## Notes: what if $\ln K$ is not linear in $V$?

I work at fixed temperature, with molar $V$ and $G$, and with $V_0$, $K_0$ taken at $P=0$. The Grover-type model sets $K=K_0\exp[(V_0-V)/c]$ with constant $c$. I want to know what that linearity of $\ln K$ costs.

**Where it enters.** Let $x=1-V/V_0$ and $n=V_0/c$. From $K=-V\,dP/dV$,

$$dP=\frac{K\,dx}{1-x},\qquad dG=V\,dP=V_0K\,dx .$$

Putting $K=K_0e^{nx}$ into both and integrating from $x=0$ gives

$$P=K_0e^{n}\left[E_1(V/c)-E_1(n)\right],\qquad G(P)-G(0)=cK_0\left(e^{nx}-1\right),$$

where $E_1(z)=\int_z^\infty e^{-s}ds/s$. Linearity is used in both integrals. It also gives $dK/dP=V/c$, which is $n$ at $P=0$.

**Dropping it.** I keep the next term:

$$\ln(K/K_0)=nx+\tfrac12\beta x^2 .$$

Now $dK/dP=(n+\beta x)(1-x)$, so the slope at $P=0$ is still $n$, but

$$K_0\left.\frac{d^2K}{dP^2}\right|_{P=0}=\beta-n .$$

The assumption $\beta=0$ therefore fixes the second pressure derivative at $-n/K_0$. Murnaghan's $K=K_0+nP$ has $\ln(K/K_0)=-n\ln(1-x)$, hence $\beta=n$.

**First correction.** To first order in $\beta$, at fixed $x$,

$$\delta P=\frac{\beta K_0}{2}\int_0^x\frac{t^2e^{nt}}{1-t}\,dt,\qquad \delta G_x=\frac{\beta V_0K_0}{2}\int_0^x t^2e^{nt}\,dt .$$

I need the change at fixed pressure. Returning to the original $P$ changes $G$ by $-V\,\delta P$, with $V=V_0(1-x)$, so

$$\delta G_P=\frac{\beta V_0K_0}{2}\int_0^x t^2e^{nt}\,\frac{x-t}{1-t}\,dt .$$

Here $x$ is the Grover compression at that pressure. The integrand is nonnegative, so $\delta G_P$ has the sign of $\beta$. The volume shift is

$$\frac{\delta V_P}{V_0}=\frac{(1-x)\,\delta P}{K_0e^{nx}} .$$

For small $P$, $x\to P/K_0$ and

$$\delta G_P\to\frac{\beta V_0P^4}{24K_0^3},\qquad \delta V_P\to\frac{\beta V_0P^3}{6K_0^3}.$$

So Grover and Murnaghan agree through second order in $P$ for $V$, and through third order for $G$.

**Size for fcc Cu.** The compiled room-temperature constants listed by Blaschke, $C_{11}=168.3$ GPa and $C_{12}=121.2$ GPa, give $(C_{11}+2C_{12})/3=136.9$ GPa for a cubic crystal. I assume this value for the isothermal $K_0$, and also assume $V_0=7$ cm³/mol. With $n=5$, I take $P=50$ GPa and assume the Murnaghan curvature, $\beta=n$.

| Quantity | Value |
|---|---|
| Grover compression $x$ | 0.192 |
| Grover $G(P)-G(0)$ | 310 kJ/mol |
| $\delta G_P$ | 566 J/mol |
| $\delta G_P/[G(P)-G(0)]$ | 0.18 % |
| $\delta V_P/V_0$ | 0.45 % |

As a check, I subtract the Grover $G$ from the full Murnaghan expression,

$$G(P)-G(0)=\frac{V_0K_0}{n-1}\left[\left(1+\frac{nP}{K_0}\right)^{1-1/n}-1\right],$$

and get 595 J/mol. The first correction matches this to within a tenth.

The small-$P$ limit climbs away from the other two curves as pressure rises, and at 50 GPa it is 6.3 times the first correction. Plotted against pressure are this limit, $\delta G_P$ and the full Murnaghan–Grover difference, with $K_0=136.9$ GPa, $V_0=7$ cm³/mol and $\beta=n=5$ held fixed. The first correction stays close to the full difference over the whole range.

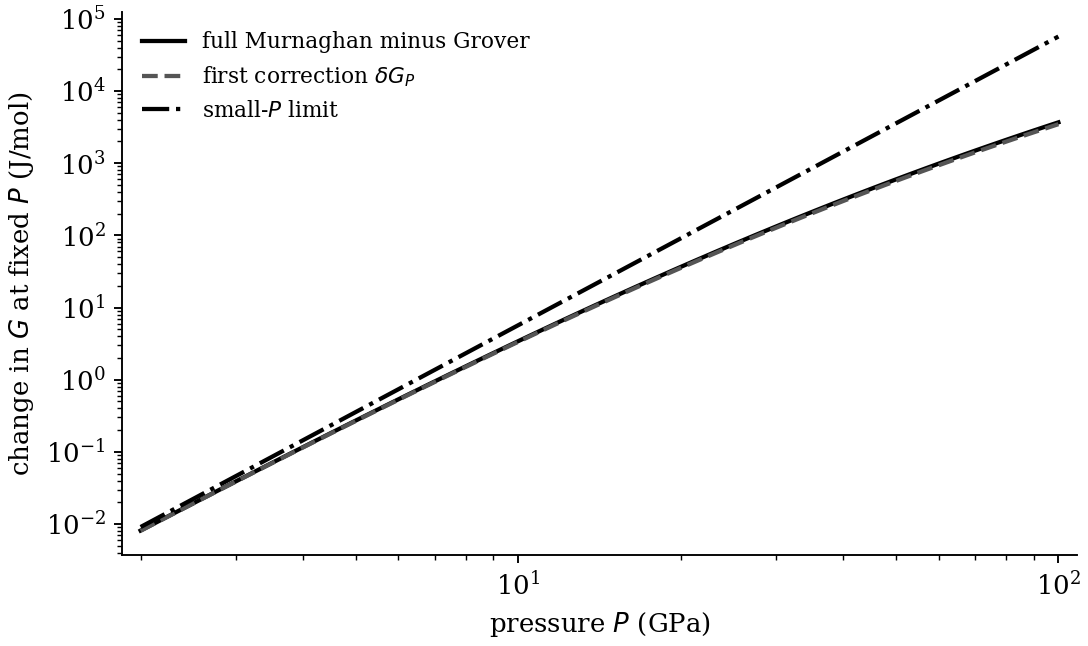

These sizes belong to the model with the assumed $\beta$. Since the correction is linear in $\beta$, another curvature rescales it, and a negative one reverses its sign.